Dear colleague,

Here is the derivation of the rule that turns a massless form factor into a massive one at large momentum transfer $Q$. I shall show that, through first order in $\alpha$, the Dirac form factor of the electron obeys

$$F_1(Q^2,m)=Z_J(m)\,S\,F_1(Q^2,0)+R. \tag{1}$$

The collinear factor $Z_J$ depends on the mass $m$ but not on $Q$, the massless form factor depends on $Q$ but not on $m$, the soft factor $S$ equals 1, and the remainder $R$ falls as $m^2/Q^2$ times a logarithm. I first compute the one-loop vertex for any mass, then separate its two scales and identify the factors. At the end you will find both sides evaluated at $Q$ = 1 GeV.

## Premises and conventions

1. The theory is QED with one charged fermion, in Feynman gauge, with $\hbar=c=1$, metric $(+,-,-,-)$ and $\alpha=e^2/4\pi$. I keep first order in $a=\alpha/4\pi$ and write $\hat p=\gamma^\nu p_\nu$.

2. The electron is on shell before and after the scattering, $p^2=p'^2=m^2$. The transfer $q=p'-p$ is spacelike, $Q^2=-q^2>0$, so that $2p\cdot p'=Q^2+2m^2$. I abbreviate
$$r=\frac{m^2}{Q^2},\qquad L=\ln\frac{Q^2}{m^2},\qquad \beta=\sqrt{1+4r}.$$

3. Between the spinors $\bar u(p')$ and $u(p)$ the vertex is $F_1\gamma^\nu+F_2\,i\sigma^{\nu\kappa}q_\kappa/2m$, with $\sigma^{\nu\kappa}=\tfrac i2[\gamma^\nu,\gamma^\kappa]$. Vacuum polarisation of the exchanged photon is counted with its propagator, so no closed electron loop enters the vertex at this order.

4. Mass and field are renormalised on shell. The Ward identity then gives $F_1(0,m)=1$: the corrections to the two external legs together subtract the value of the vertex diagram at $Q=0$.

5. Ultraviolet and infrared divergences are regulated in $d=4-2\epsilon$ dimensions. Each integral is continued analytically in $\epsilon$ from the range in which it converges, and an integral without a scale is zero. With the scale $\mu$ and Euler's constant $\gamma_E$, the loop measure and a recurring constant are
$$\int_k=\mu^{2\epsilon}\,\frac{\exp(\epsilon\gamma_E)}{(4\pi)^\epsilon}\int\frac{d^dk}{(2\pi)^d},\qquad c_\epsilon=\exp(\epsilon\gamma_E)\,\Gamma(1+\epsilon).$$

## The vertex for any mass

With a virtual photon of momentum $k$, and $+i0$ understood in each denominator, the Feynman rules give

$$\Lambda^\nu=-ie^2\int_k\frac{\gamma^\kappa(\hat p'+\hat k+m)\gamma^\nu(\hat p+\hat k+m)\gamma_\kappa}{k^2\,(k^2+2k\cdot p)\,(k^2+2k\cdot p')}. \tag{2}$$

Combine the three denominators with the Feynman weights $1-w$, $w(1-y)$ and $wy$, where $w$ and $y$ run from 0 to 1 and the measure is $2w\,dw\,dy$. Put $P=(1-y)p+yp'$ and $\ell=k+wP$. The denominator becomes $(\ell^2-w^2D)^3$, with

$$D=P^2=m^2+y(1-y)Q^2.$$

In the numerator I use an arrow for equality between the spinors and under the integrals. The Dirac equation and the contraction $\gamma^\kappa\gamma^\nu\gamma_\kappa=(2-d)\gamma^\nu$ reduce it to

$$4p\cdot p'\,\gamma^\nu+2\gamma^\nu\hat k\hat p'+2\hat p\hat k\gamma^\nu+(2-d)\,\hat k\gamma^\nu\hat k.$$

Now insert $k=\ell-wP$. Terms odd in $\ell$ integrate to zero, and $\ell^\nu\ell^\kappa\to\ell^2g^{\nu\kappa}/d$. Since $D$ is symmetric under $y\leftrightarrow1-y$, a term linear in $P$ may have $P$ replaced by $(p+p')/2$. Anticommuting the momenta towards their spinors gives

$$\gamma^\nu\hat p\hat p'\to(2p\cdot p'+m^2)\gamma^\nu-2mp'^\nu,$$

the same for $\hat p\hat p'\gamma^\nu$ with $p^\nu$ in the last term, and $\hat P\gamma^\nu\hat P\to2mP^\nu-D\gamma^\nu$. Hence

$$2\gamma^\nu\hat k\hat p'+2\hat p\hat k\gamma^\nu\to-w\left[(2Q^2+8m^2)\gamma^\nu-2m(p+p')^\nu\right],$$

$$(2-d)\,\hat k\gamma^\nu\hat k\to\frac{(d-2)^2}{d}\,\ell^2\gamma^\nu+(d-2)w^2\left[D\gamma^\nu-m(p+p')^\nu\right].$$

The Gordon identity, $(p+p')^\nu\to2m\gamma^\nu-i\sigma^{\nu\kappa}q_\kappa$, sorts these terms into a numerator for each form factor:

$$N_1=\frac{(d-2)^2}{d}\,\ell^2+2(Q^2+2m^2)(1-w)+(d-2)w^2(D-2m^2),$$

$$N_2=-4m^2w\,[1-(1-\epsilon)w]. \tag{3}$$

After Wick rotation, the two momentum integrals that you need are

$$-ie^2\int_\ell\frac{2}{(\ell^2-\Delta)^3}=-a\,c_\epsilon\,\mu^{2\epsilon}\Delta^{-1-\epsilon},$$

$$-ie^2\int_\ell\frac{2\ell^2}{(\ell^2-\Delta)^3}=a\,c_\epsilon\,\mu^{2\epsilon}\,\frac{d}{2\epsilon}\,\Delta^{-\epsilon}, \tag{4}$$

here with $\Delta=w^2D$. The pole in the second is ultraviolet. The integrals over $w$ that remain for $F_1$ are

$$\int_0^1w^{1-2\epsilon}dw=\frac{1}{2(1-\epsilon)},\qquad\int_0^1w^{-1-2\epsilon}(1-w)\,dw=-\frac{1}{2\epsilon(1-2\epsilon)}. \tag{5}$$

The second of these converges for $\epsilon<0$. Its pole comes from $w\to0$, where the photon momentum vanishes, and is infrared.

Apart from the common factor $a\,c_\epsilon\mu^{2\epsilon}$, the three terms of $N_1$ thus contribute $(1-\epsilon)D^{-\epsilon}/\epsilon$, then $(Q^2+2m^2)D^{-1-\epsilon}/[\epsilon(1-2\epsilon)]$, and finally $-(D-2m^2)D^{-1-\epsilon}$. I call their sum, integrated over $y$ and with that factor restored, $aV(Q^2)$:

$$V(Q^2)=c_\epsilon\mu^{2\epsilon}\int_0^1dy\left\{\frac{1-2\epsilon}{\epsilon}D^{-\epsilon}+\left[\frac{Q^2+2m^2}{\epsilon(1-2\epsilon)}+2m^2\right]D^{-1-\epsilon}\right\}. \tag{6}$$

At $Q=0$ we have $D=m^2$, and therefore

$$V(0)=c_\epsilon\left(\frac{\mu^2}{m^2}\right)^\epsilon\frac{3-2\epsilon}{\epsilon(1-2\epsilon)}. \tag{7}$$

By premise 4, $F_1=1+af$ with $f=V(Q^2)-V(0)$. The residue of the ultraviolet pole does not depend on $Q$ and cancels in this difference, so the pole left in $f$ is infrared. In terms of the single function

$$I(s)=\int_0^1dy\,[r+y(1-y)]^{-s},$$

the one-loop coefficient for any mass is

$$f=c_\epsilon\left(\frac{\mu^2}{Q^2}\right)^\epsilon\left\{\frac{1-2\epsilon}{\epsilon}I(\epsilon)+\left[\frac{1+2r}{\epsilon(1-2\epsilon)}+2r\right]I(1+\epsilon)\right\}-V(0). \tag{8}$$

The numerator $N_2$ produces no pole. Setting $\epsilon=0$ in (3) and (4) gives

$$F_2=2am^2\int_0^1\frac{dy}{D}. \tag{9}$$

## The massless form factor

For $m=0$ the leg corrections have no scale and vanish. At $r=0$ the function $I(s)$ is Euler's beta integral $B(1-s,1-s)$, convergent for $s<1$. The recurrence of the gamma function gives

$$B(-\epsilon,-\epsilon)=-\frac{2(1-2\epsilon)}{\epsilon}\,B(1-\epsilon,1-\epsilon).$$

The braces in (8) then equal $B(1-\epsilon,1-\epsilon)\,[(1-2\epsilon)/\epsilon-2/\epsilon^2]$, so that $F_1(Q^2,0)=1+af_0$ with

$$f_0=-c_\epsilon\left(\frac{\mu^2}{Q^2}\right)^\epsilon\frac{\Gamma(1-\epsilon)^2}{\Gamma(2-2\epsilon)}\,\frac{2-\epsilon+2\epsilon^2}{\epsilon^2}. \tag{10}$$

The pole is now double. The extra power of $1/\epsilon$ comes from $y\to0$ and $y\to1$, where $P$ lies along one of the two electron momenta: it is the collinear divergence. For $m>0$ these end points are harmless, because $D\geq m^2$.

## Separating the two scales

To see how the mass takes the place of that pole, I split $I(s)$ without approximation. Use the symmetry about $y=1/2$ and substitute $u=1-(1-2y)^2/\beta^2$. Then $r+y(1-y)=\beta^2u/4$, and

$$I(s)=2^{2s-1}\beta^{1-2s}\int_{u_0}^1\frac{u^{-s}\,du}{\sqrt{1-u}},\qquad u_0=\frac{4r}{\beta^2}<1.$$

For $s<1$, write this integral as the one from 0 to 1 minus the one from 0 to $u_0$. The first is fixed by the case $r=0$, in which $\beta=1$ and $I(s)=B(1-s,1-s)$. In the second, insert the binomial series $(1-u)^{-1/2}=\sum_j\binom{2j}{j}(u/4)^j$, which converges uniformly up to $u_0$, and integrate term by term. The result is

$$I(s)=\beta^{1-2s}B(1-s,1-s)-\frac{2r^{1-s}}{\beta}\sum_{j=0}^\infty\binom{2j}{j}\frac{(r/\beta^2)^j}{j+1-s}. \tag{11}$$

Analytic continuation extends it to $s>1$, the poles of the two terms cancelling each other.

Put $s=\epsilon$ and $s=1+\epsilon$. The first term of (11) expands in whole powers of $r$. The second carries an additional $r^{-\epsilon}$, which converts the prefactor $(\mu^2/Q^2)^\epsilon$ of (8) into $(\mu^2/m^2)^\epsilon$, the same factor that stands in $V(0)$. Consequently

$$f=\left(\frac{\mu^2}{Q^2}\right)^\epsilon H(r,\epsilon)+\left(\frac{\mu^2}{m^2}\right)^\epsilon C(r,\epsilon), \tag{12}$$

where $H$ collects the beta functions, and $C$ collects the two series and the leg corrections. Both are power series in $r$, convergent for $|r|<1/8$, where $|u_0|<1$. Their coefficients have at most double poles at $\epsilon=0$.

Now take $Q\gg m$ and keep the terms of order $r^0$. The first term of (12) becomes $f_0$, by the calculation that led to (10). In the second term, the series of $I(\epsilon)$ starts at $r^{1-\epsilon}$ and drops out, while that of $I(1+\epsilon)$ leaves its $j=0$ term, $2r^{-\epsilon}/\epsilon$. Together with (7) this gives

$$z=c_\epsilon\left(\frac{\mu^2}{m^2}\right)^\epsilon\left[\frac{2}{\epsilon^2(1-2\epsilon)}-\frac{3-2\epsilon}{\epsilon(1-2\epsilon)}\right]=c_\epsilon\left(\frac{\mu^2}{m^2}\right)^\epsilon\frac{2-3\epsilon+2\epsilon^2}{\epsilon^2(1-2\epsilon)}, \tag{13}$$

in which $Q$ no longer appears. Thus $f=f_0+z$ up to terms with at least one power of $r$.

This statement survives the expansion in $\epsilon$. The two prefactors in (12) differ by $\exp(-\epsilon L)$, and a double pole can promote that factor to at most $L^2$ in the finite part. At $\mu=m$ the omitted terms are therefore at most of order $rL^2$ through $\epsilon^0$; I compute them below.

Notice that $z$ vanishes as $m\to0$ at fixed $\epsilon<0$, but grows as powers of $\ln m$ if you expand in $\epsilon$ first. The two limits do not commute, and $z$ is the difference between them.

## The collinear and the soft factor

The first term in the bracket of (13) has a direct meaning in momentum space. For a photon moving along $p$, replace the other electron's momentum by a light-like vector $n$ with $2p\cdot n=Q^2$, and its denominator by the linear, or eikonal, form $2k\cdot n$. This defines the collinear integral

$$J=-ie^2\int_k\frac{4n\cdot(p+k)}{k^2\,(k^2+2k\cdot p)\,(2k\cdot n)}.$$

Combine the denominators with the weights $1-w$, $w$ and $wy$, where $y$ now runs from 0 to infinity. After the shift $\ell=k+w(p+yn)$ the numerator is $2Q^2(1-w)$ and $\Delta=w^2(m^2+yQ^2)$. These are the leading term of $N_1$ and the form that $w^2D$ takes near $y=0$. Equations (4) and (5) give

$$J=\frac{a\,c_\epsilon\mu^{2\epsilon}Q^2}{\epsilon(1-2\epsilon)}\int_0^\infty\frac{dy}{(m^2+yQ^2)^{1+\epsilon}}=\frac{a\,c_\epsilon}{\epsilon^2(1-2\epsilon)}\left(\frac{\mu^2}{m^2}\right)^\epsilon.$$

You can see why $Q$ has cancelled: the integrand of $J$ is unchanged when $n$ is rescaled, so the result cannot depend on the size of $p\cdot n$. A photon moving along $p'$ gives the same value, and (13) reads $az=2J-aV(0)$. I therefore define

$$Z_J=1+az.$$

It contains one collinear integral and one leg correction for each electron, so each external leg carries $Z_J^{1/2}$.

The soft factor is defined by making both electron lines eikonal, which drops $k$ from the numerator of (2) and $k^2$ from both electron denominators. Its vertex term is

$$-ie^2\int_k\frac{4p\cdot p'}{k^2\,(2k\cdot p)\,(2k\cdot p')}.$$

With two linear denominators the parameter $w$ runs from 0 to infinity, and the expression is proportional to $\int_0^\infty w^{-1-2\epsilon}dw$. The part below $w=1$ continues to $-1/(2\epsilon)$ and the part above to $+1/(2\epsilon)$, so the sum is zero. The eikonal leg corrections are likewise homogeneous in $k$ and have no scale. In the absence of closed electron loops, then, $S=1$, in agreement with (12), which has no third term.

Multiplying the three factors gives $1+a(z+f_0)$ at first order in $a$. This proves (1).

## The mass logarithms

To expand in $\epsilon$, use $\ln\Gamma(1+\epsilon)=-\gamma_E\epsilon+\pi^2\epsilon^2/12+O(\epsilon^3)$. Through second order it gives

$$c_\epsilon=1+\frac{\pi^2\epsilon^2}{12},\qquad c_\epsilon\frac{\Gamma(1-\epsilon)^2}{\Gamma(1-2\epsilon)}=1-\frac{\pi^2\epsilon^2}{12}.$$

With $\Gamma(2-2\epsilon)=(1-2\epsilon)\Gamma(1-2\epsilon)$, the rational factors in (13) and (10) are, to the same order,

$$\frac{2-3\epsilon+2\epsilon^2}{1-2\epsilon}=2+\epsilon+4\epsilon^2,\qquad\frac{2-\epsilon+2\epsilon^2}{1-2\epsilon}=2+3\epsilon+8\epsilon^2.$$

The two nontrivial factors of (1) are therefore

$$Z_J=1+\frac{\alpha}{4\pi}\left(\frac{\mu^2}{m^2}\right)^\epsilon\left[\frac{2}{\epsilon^2}+\frac1\epsilon+4+\frac{\pi^2}{6}+O(\epsilon)\right], \tag{14}$$

$$F_1(Q^2,0)=1+\frac{\alpha}{4\pi}\left(\frac{\mu^2}{Q^2}\right)^\epsilon\left[-\frac{2}{\epsilon^2}-\frac3\epsilon-8+\frac{\pi^2}{6}+O(\epsilon)\right]. \tag{15}$$

Since $f$ depends on $\mu$ through the overall factor $\mu^{2\epsilon}$, you lose nothing by choosing $\mu=m$. The prefactor in (15) is then $1-\epsilon L+\epsilon^2L^2/2+\dots$, and

$$f_0=-\frac{2}{\epsilon^2}+\frac{2L-3}{\epsilon}-L^2+3L-8+\frac{\pi^2}{6}+O(\epsilon).$$

On adding $z$ the double poles cancel. Dropping terms that vanish with $\epsilon$, we obtain

$$F_1(Q^2,m)-1=\frac{\alpha}{4\pi}\left[\frac{2L-2}{\epsilon}-L^2+3L-4+\frac{\pi^2}{3}\right]+R. \tag{16}$$

Every logarithm in the bracket has come from a pole multiplying the ratio of the two scale factors. Equations (14) to (16) hold under the premises used: first order in $\alpha$, on-shell electrons, spacelike transfer with $Q\gg m$, and dimensional regularisation of the infrared divergence.

## The full one-loop result and the remainder

For an independent comparison I return to (6) and (7), set $\mu=m$, and expand in $\epsilon$ at fixed mass. Let $\rho=D/m^2=1+y(1-y)/r$ and

$$K_0=\int_0^1\frac{dy}{\rho},\qquad K_1=\int_0^1\frac{\ln\rho}{\rho}\,dy,\qquad K_2=\int_0^1\ln\rho\,dy.$$

With $\rho^{-\epsilon}=1-\epsilon\ln\rho+\dots$ and $V(0)=3/\epsilon+4+\dots$, you find $f=A/\epsilon+G+O(\epsilon)$, where

$$A=\left(\frac1r+2\right)K_0-2,\qquad G=\left(\frac2r+6\right)K_0-\left(\frac1r+2\right)K_1-K_2-6.$$

Substitute $v=1/2+(2y-1)/(2\beta)$, which runs from $v_0=(\beta-1)/(2\beta)$ to $1-v_0$. Then $\rho=\beta^2v(1-v)/r$ and

$$\frac{dy}{\rho}=\frac r\beta\left(\frac1v+\frac1{1-v}\right)dv.$$

The two fractions contribute equally, by symmetry. Define $\lambda=\ln[(1-v_0)/v_0]$ and the dilogarithm $\mathrm{Li}_2(x)=-\int_0^x\ln(1-t)\,dt/t$. Using $v_0(1-v_0)=r/\beta^2$, the integrals are

$$K_0=\frac{2r\lambda}{\beta},\qquad K_1=\frac{rT}{\beta},\qquad K_2=\beta\lambda-2,$$

with $T=\lambda\ln(\beta^2/r)+2\,\mathrm{Li}_2(v_0)-2\,\mathrm{Li}_2(1-v_0)$. Euler's reflection formula for the dilogarithm turns this into

$$T=\lambda\ln\frac{\beta^2}{r}+4\,\mathrm{Li}_2(v_0)+2\ln v_0\,\ln(1-v_0)-\frac{\pi^2}{3}.$$

The one-loop coefficients with their full mass dependence are thus

$$A=\frac{2(1+2r)\lambda}{\beta}-2,\qquad G=\frac{(3+8r)\lambda-(1+2r)T}{\beta}-4. \tag{17}$$

Through first order in $r$ we have $\lambda=L+2r$, $\ln(\beta^2/r)=L+4r$ and $v_0=r$, so that $T=L^2-\pi^2/3+r(8L+4)$. To the same order, $(1+2r)/\beta=1$ and $(3+8r)/\beta=3+2r$. Inserting these in (17) reproduces the bracket of (16) and gives the leading remainder,

$$R=\frac{\alpha}{4\pi}\,\frac{m^2}{Q^2}\left[\frac4\epsilon+2-6L\right], \tag{18}$$

with further terms at most of order $ar^2L^2$. The Pauli form factor (9) is $F_2=2aK_0=4ar\lambda/\beta$. It is of order $arL$, like the finite part of $R$, and so does not contribute to the vertex at leading power.

## The numbers at Q = 1 GeV

With the electron mass of 0.5110 MeV, the parameters are $r$ = 2.611 × 10⁻⁷, $L$ = 15.1583 and $a$ = 5.807 × 10⁻⁴. Because $F_1$ contains an infrared pole, I compare the coefficients of each power of $\epsilon$ separately. All entries are in units of $a$, at $\mu=m$.

| Contribution | $1/\epsilon^2$ | $1/\epsilon$ | $\epsilon^0$ |
|---|---|---|---|
| Collinear factor, (14) | 2 | 1 | 5.6449341 |
| Massless form factor, (15) | −2 | 27.3165721 | -190.6538435 |
| Their sum, (16) | 0 | 28.3165721 | -185.0089095 |
| Full one-loop result, (17) | 0 | 28.3165731 | -185.0089327 |
| Full result minus sum | 0 | 1.04 × 10⁻⁶ | −2.32 × 10⁻⁵ |
| Leading remainder, (18) | 0 | 1.04 × 10⁻⁶ | −2.32 × 10⁻⁵ |

The last two rows agree: the difference between the full and the factorised result is the power correction (18). The finite part of $F_1-1$ is $aG$ = −0.1074, and the Pauli form factor is $F_2$ = 9.19 × 10⁻⁹. If you build the finite part from the massless form factor and $Z_J$, you miss the full one-loop value by 1.35 × 10⁻⁸ in magnitude, which is a fraction 1.26 × 10⁻⁷ of that value.

The transfer $Q$ is lowered in the figure to the region of the electron mass, with $\mu=m$ = 0.5110 MeV held fixed, so that you can see where the finite part of the factorised result (16) parts from the full coefficient $G$ of (17). Well above $Q=m$ the two curves approach each other, their gap being the finite part of $R/a$, which falls as $m^2/Q^2$ times a logarithm. Below $Q=m$ the rule fails: the full result tends to zero, as $F_1(0,m)=1$ requires, while the factorised one runs off as $-L^2$.

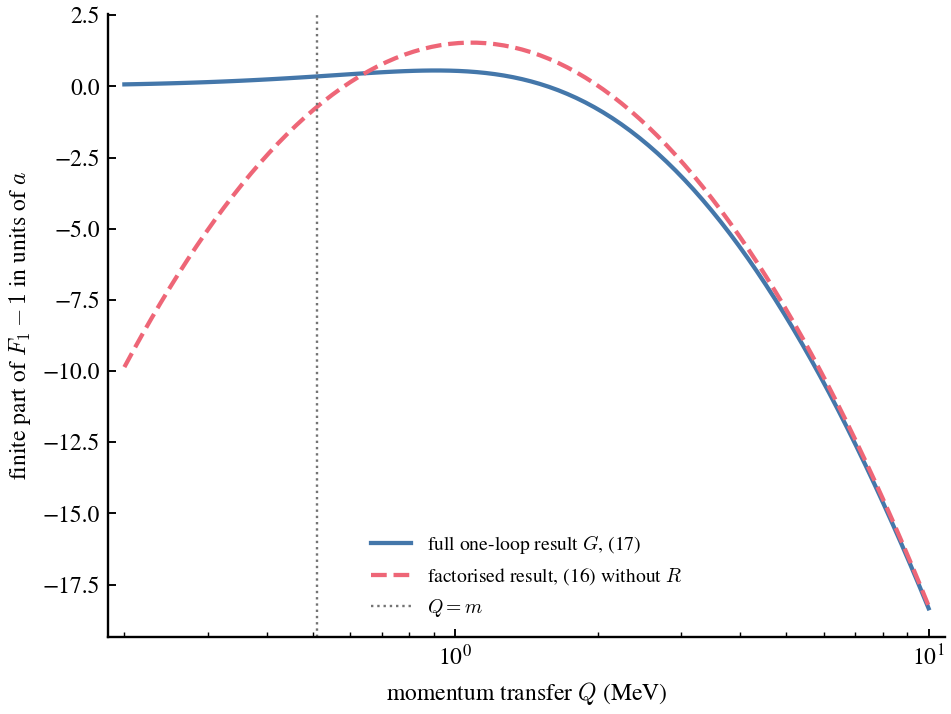

